# Khmelnitskii–Larkin shift of the mobility edge in a magnetic field

I want two laws for a doped semiconductor in three dimensions at temperature $T=0$. The first says how the critical dopant density $n_c(B)$ moves in a weak magnetic field. The second says how the conductivity of a sample pinned at the zero-field critical density $n_c(0)$ depends on $B$. My plan is to get both from scaling and gauge invariance, then to solve an explicit flow that supplies the scaling function, and finally to put in numbers for a model of gallium-doped germanium.

## 1. Conventions and premises

SI units; $e>0$ is the elementary charge, and the carriers are holes of charge $+e$. I write $n_c$ for $n_c(0)$ and use

$$t=\frac{n}{n_c}-1,\qquad l_B=\sqrt{\frac{\hbar}{eB}},\qquad h=\frac{eBa^2}{\hbar}=\frac{a^2}{l_B^2}.$$

Here $a$ is the short length at which scaling starts, and $B>0$ is the field strength. The conductivity $\sigma$ is the component along the field. A cube of side $L$ has the dimensionless conductance $g(L)$, and

$$\sigma=\frac{e^2}{\hbar}\lim_{L\to\infty}\frac{g(L)}{L}.$$

My premises are these.

1. At $B=0$ there is a continuous transition at $t=0$. Enlarging the unit of length by a factor $b$ replaces $t$ by $b^{1/\nu}t$, with $\nu>0$. The correlation length is $\xi=a|t|^{-\nu}$.
2. The field acts through the vector potential alone. I leave out the Zeeman energy.
3. Near the transition, $t$ and $h$ are the two variables that $g$ depends on, besides $L/a$.
4. At fixed $B>0$ there is one transition. It lies at a density different from $n_c(0)$.

## 2. How the field scales

I picture the holes on a lattice of spacing $a$. The amplitude from site $i$ to site $j$ carries the phase $(e/\hbar)\int_i^j\mathbf A\cdot d\mathbf l$. Around a closed loop these phases add up to $e\Phi/\hbar$, where $\Phi$ is the enclosed flux. For a square of side $L$ normal to the field, in the gauge $\mathbf A=(0,Bx,0)$ and with its left edge at $x_0$, the two edges along $x$ contribute nothing, so

$$\oint\mathbf A\cdot d\mathbf l=B(x_0+L)L-Bx_0L=BL^2 .$$

Now I group the sites into blocks of side $ba$. A gauge function $\Lambda$ that is constant within each block multiplies the amplitude from block $I$ to block $J$ by $\exp[ie(\Lambda_J-\Lambda_I)/\hbar]$. The coefficient is still $e/\hbar$: gauge invariance lets the block amplitudes carry no rescaled charge. The smallest loop of the block lattice has area $(ba)^2$, so its phase is $b^2h$. Hence

$$t\to b^{1/\nu}t,\qquad h\to b^2h .$$

The exponent 2 is the dimension of an area, and it contains no property of the disorder.

## 3. The scaling form

The conductance of a given cube does not depend on the unit of length used to describe it. Premise 3 therefore gives

$$g\!\left(\tfrac{L}{a},t,h\right)=g\!\left(\tfrac{L}{ba},\,b^{1/\nu}t,\,b^2h\right).$$

I choose $b=L/a$, which makes the first argument 1:

$$g(L)=\mathcal F(X,Y),\qquad X=t\left(\frac La\right)^{1/\nu},\qquad Y=\frac{L^2}{l_B^2}.$$

To take $L\to\infty$ at fixed $t$ and $B$, I eliminate $L$ with $L=l_BY^{1/2}$. Then

$$X=y\,Y^{1/(2\nu)},\qquad y=t\left(\frac{l_B}{a}\right)^{1/\nu},$$

and the conductivity becomes

$$\sigma=\frac{e^2}{\hbar l_B}\,G(y),\qquad G(y)=\lim_{Y\to\infty}Y^{-1/2}\,\mathcal F\!\left(yY^{1/(2\nu)},Y\right).$$

I can also write this with $\xi$ in front. Since $|y|=(l_B/\xi)^{1/\nu}$, I define $x=\xi^2/l_B^2=\xi^2eB/\hbar$ and get

$$\sigma=\frac{e^2}{\hbar\xi}\,f_\pm\!\left(\frac{\xi^2eB}{\hbar}\right),\qquad f_\pm(x)=\sqrt x\;G\!\left(\pm x^{-1/(2\nu)}\right).$$

The upper sign belongs to $t>0$ and the lower one to $t<0$. The argument $x$ is the flux through one correlation area $\xi^2$, in units of $\hbar/e$.

## 4. The two laws

**Shift of the critical density.** By premise 4, $G$ vanishes up to some $y_c\neq0$ and is positive above it. The transition sits at $y=y_c$, that is at

$$t_c(B)=y_c\left(\frac a{l_B}\right)^{1/\nu},$$

$$\boxed{\;n_c(B)-n_c(0)=n_c(0)\,y_c\left(\frac{eBa^2}{\hbar}\right)^{1/(2\nu)}\;}$$

So $|n_c(B)-n_c(0)|\propto B^{1/(2\nu)}$. In terms of $x$, the transition occurs at the fixed value $x=|y_c|^{-2\nu}$.

**Conductivity at the old critical density.** At $n=n_c(0)$ I have $y=0$, and therefore

$$\boxed{\;\sigma(n_c(0),B)=\frac{e^2}{\hbar}\,G(0)\sqrt{\frac{eB}{\hbar}}\;}$$

The sign of $y_c$ decides whether this is a metal:

- If $y_c<0$, the field lowers the critical density. Then $0>y_c$, so $G(0)>0$ and $\sigma\propto B^{1/2}$.
- If $y_c>0$, the field raises the critical density. Then $G(0)=0$, and the sample at $n_c(0)$ is an insulator in the field.

The square-root law thus needs a downward shift, whereas the power law for $|n_c(B)-n_c(0)|$ holds for both signs.

**A smooth background.** I should check that a field dependence of the starting parameters does not spoil this. The conductivity along the field is even in $B$ by Onsager's relation, so a smooth correction to $t$ starts as $ch^2$ with a constant $c$. The condition for the transition becomes

$$t_c+ch^2=y_ch^{1/(2\nu)} .$$

The correction relative to the shift is of order $h^{2-1/(2\nu)}$, which tends to zero with $B$ if $\nu>1/4$. At $n_c(0)$ the same correction gives $y=ch^{2-1/(2\nu)}\to0$, so the second law keeps its leading form if $G$ is continuous at 0. I take both conditions as premises and set $c=0$ below.

## 5. Why the crossover happens at $l_B$

Consider a hole that returns to its starting point along a loop, with scattering that leaves its spin alone. The loop and its time-reversed partner have amplitudes $Ae^{ie\Phi/\hbar}$ and $Ae^{-ie\Phi/\hbar}$. The return probability of the pair is

$$\left|Ae^{ie\Phi/\hbar}+Ae^{-ie\Phi/\hbar}\right|^2=2|A|^2\left[1+\cos\frac{2e\Phi}{\hbar}\right].$$

Without a field this is $4|A|^2$. If the phase $2e\Phi/\hbar$ is spread uniformly over a full period, the average is $2|A|^2$. A loop normal to the field with area $l_B^2$ has a phase of 2 radians, so $l_B$ is the length at which the phase becomes of order one.

This suggests a flow with two stages: the zero-field law for $L<l_B$, and another law for $L>l_B$. The loss of the return enhancement motivates the sign I choose: at equal $g$, the conductance shall grow faster with $L$ in the second stage. I adopt the sharp switch and this sign as assumptions of the model.

## 6. An explicit flow with a closed solution

I take

$$\frac{d\ln g}{d\ln L}=1-\left(\frac{g_*}{g}\right)^{1/\nu},\qquad g_*=\begin{cases}g_0,&a<L<l_B\\ g_B,&L>l_B\end{cases}$$

with $0<g_B<g_0$. For $g\to\infty$ the right side tends to 1, which is Ohm's law for a cube. At $g=g_*$ it vanishes with slope $1/\nu$ in $\ln g$, as premise 1 requires. I give both stages the same $\nu$, which is a further assumption of the model. If $g$ reaches zero at a finite $L$, I set it to zero from there on.

**First stage.** The substitution $u=g^{1/\nu}$ makes the flow linear:

$$\frac{du}{d\ln L}=\frac u\nu\,\frac{d\ln g}{d\ln L}=\frac{u-u_*}{\nu},\qquad u_*=g_*^{1/\nu}.$$

I start from $g(a)=g_0(n/n_c)^\nu$, so that $u(a)=u_0(1+t)$ with $u_0=g_0^{1/\nu}$. The solution is

$$u(L)=u_0\left[1+t\left(\frac La\right)^{1/\nu}\right],\qquad a\le L\le l_B .$$

For $t<0$ and no field, this reaches zero at $L=a|t|^{-\nu}=\xi$, so $\xi$ is the length at which the insulating cube loses its conductance.

**Second stage.** At the switch, $u(l_B)=u_0(1+y)$. If this is positive, the flow continues as

$$u(L)=u_B+\left[u_0(1+y)-u_B\right]\left(\frac L{l_B}\right)^{1/\nu},\qquad u_B=g_B^{1/\nu}.$$

A positive bracket makes the cube metallic. I divide $g=u^\nu$ by $L$ and pull the growing factor out:

$$\frac{g(L)}L=\frac1{l_B}\left[u_0(1+y)-u_B+u_B\left(\frac{l_B}L\right)^{1/\nu}\right]^\nu .$$

The last term vanishes for $L\to\infty$. With $r=u_B/u_0=(g_B/g_0)^{1/\nu}$, which lies between 0 and 1, I obtain

$$G(y)=g_0\,(y+1-r)^\nu\quad\text{for }y>y_c,\qquad y_c=-(1-r).$$

For $-1<y<y_c$ the bracket is negative, $u$ falls to zero at a finite $L$, and $\sigma=0$. For $y=y_c$ the conductance stays at $g_B$, so $g/L\to0$. For $y\le-1$ the conductance has vanished by the time $L$ reaches $l_B$. Thus $G=0$ for all $y\le y_c$, as premise 4 demands.

**Results of the model.** Inserting $y_c$ and $G(0)$ into the two laws gives

$$t_c(B)=-(1-r)\left(\frac a{l_B}\right)^{1/\nu},\qquad \sigma(n_c(0),B)=\frac{e^2g_0}{\hbar l_B}(1-r)^\nu .$$

For a general density on the metallic side,

$$\sigma(t,B)=\frac{e^2g_0}{\hbar}\left[\frac{t}{a^{1/\nu}}+\frac{1-r}{l_B^{1/\nu}}\right]^\nu=\frac{e^2g_0}{\hbar a}\left[t-t_c(B)\right]^\nu .$$

In this model the field therefore acts as a rigid displacement of the zero-field curve along the density axis. For $t>0$ I can factor out $1/\xi$ and recover the form of section 3:

$$f_+(x)=g_0\left[1+(1-r)x^{1/(2\nu)}\right]^\nu .$$

It tends to $g_0$ for $x\to0$, which is the zero-field conductivity $e^2g_0/(\hbar\xi)$. For $x\to\infty$ it grows as $g_0(1-r)^\nu\sqrt x$, which cancels the $1/\xi$ in front and leaves the $B^{1/2}$ law.

**Critical field of an insulating sample.** For fixed $t<0$, I set $t=t_c(B)$ and solve for the field:

$$B_c=\frac{\hbar}{ea^2}\left(\frac{|t|}{1-r}\right)^{2\nu},\qquad \frac{\xi^2eB_c}{\hbar}=(1-r)^{-2\nu}.$$

The second relation does not contain $t$. Every insulating sample to which the model applies becomes critical at the same flux per correlation area.

## 7. Numbers for a model of Ge:Ga

I now treat a model of gallium-doped germanium near its transition. All material parameters here are assumed:

- the critical density $n_c(0)=$ 2 × 10¹⁷ cm⁻³,
- the exponent $\nu=$ 1.5,
- the zero-field critical conductance $g_0=$ 0.1,
- the ratio $g_B/g_0=$ 0.8,
- the starting length $a=n_c(0)^{-1/3}$, the mean acceptor spacing.

The negative sign of the shift enters through $g_B<g_0$. It is an input of the model and is not derived from the valence band of germanium.

The starting length is $a=$ 17.1 nm, and $1-r=$ 0.138. For three fields I find:

| $B$ (T) | $l_B$ (nm) | $t_c(B)$ | $n_c(B)-n_c(0)$ (cm⁻³) | $\sigma(n_c(0),B)$ (S/cm) |
|---|---|---|---|---|
| 0.025 | 162 | −0.0308 | −6.17 × 10¹⁵ | 0.0771 |
| 0.1 | 81.1 | −0.0490 | −9.79 × 10¹⁵ | 0.154 |
| 0.4 | 40.6 | −0.0777 | −1.55 × 10¹⁶ | 0.308 |

In each row $l_B$ exceeds $a$, as the two-stage flow requires. From one row to the next the field grows fourfold. The conductivity doubles, which is the $B^{1/2}$ law, and the shift grows by the factor $4^{1/(2\nu)}=$ 1.59.

Next I take a sample with $n=$ 1.92 × 10¹⁷ cm⁻³, so $t=$ −0.0400. It is an insulator at $B=0$, with $\xi=$ 2140 nm. Its critical field is

$B_c=$ 0.0546 T.

This lies between the first two fields of the table: the sample is still insulating at 0.025 T and metallic at 0.1 T. At 0.4 T its conductivity is 0.104 S/cm. The flux per correlation area at the transition is $\xi^2eB_c/\hbar=$ 379, a number fixed by $g_B/g_0$ and $\nu$, because $(1-r)^{-2\nu}$ contains neither $n$ nor $a$.

The plot below shows $\sigma$ against $n$ at zero field and at the three fields of the table, with $n_c(0)=$ 2 × 10¹⁷ cm⁻³, $\nu=$ 1.5, $g_0=$ 0.1 and $g_B/g_0=$ 0.8 held fixed. The field moves the zero-field curve to lower densities without changing its shape, so the conductivity at $n_c(0)$ rises from zero. At the density of the sample, $\sigma$ is still zero at 0.025 T and positive at 0.1 T.

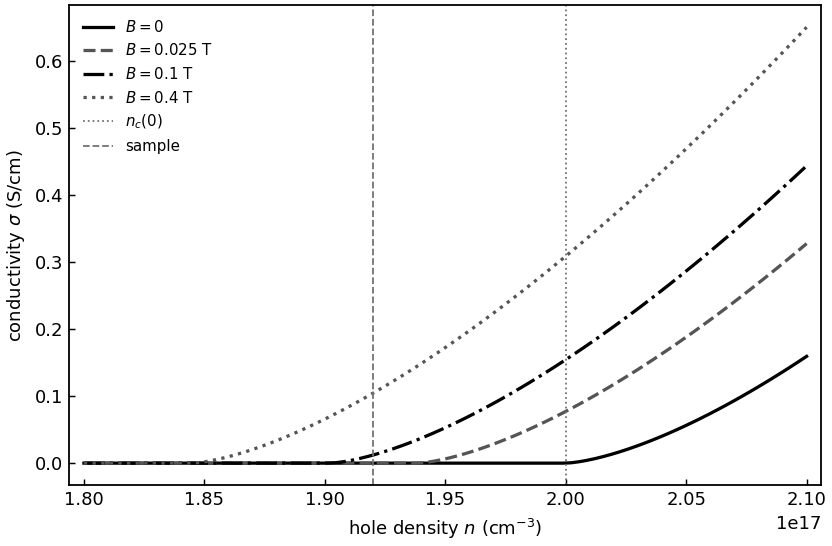

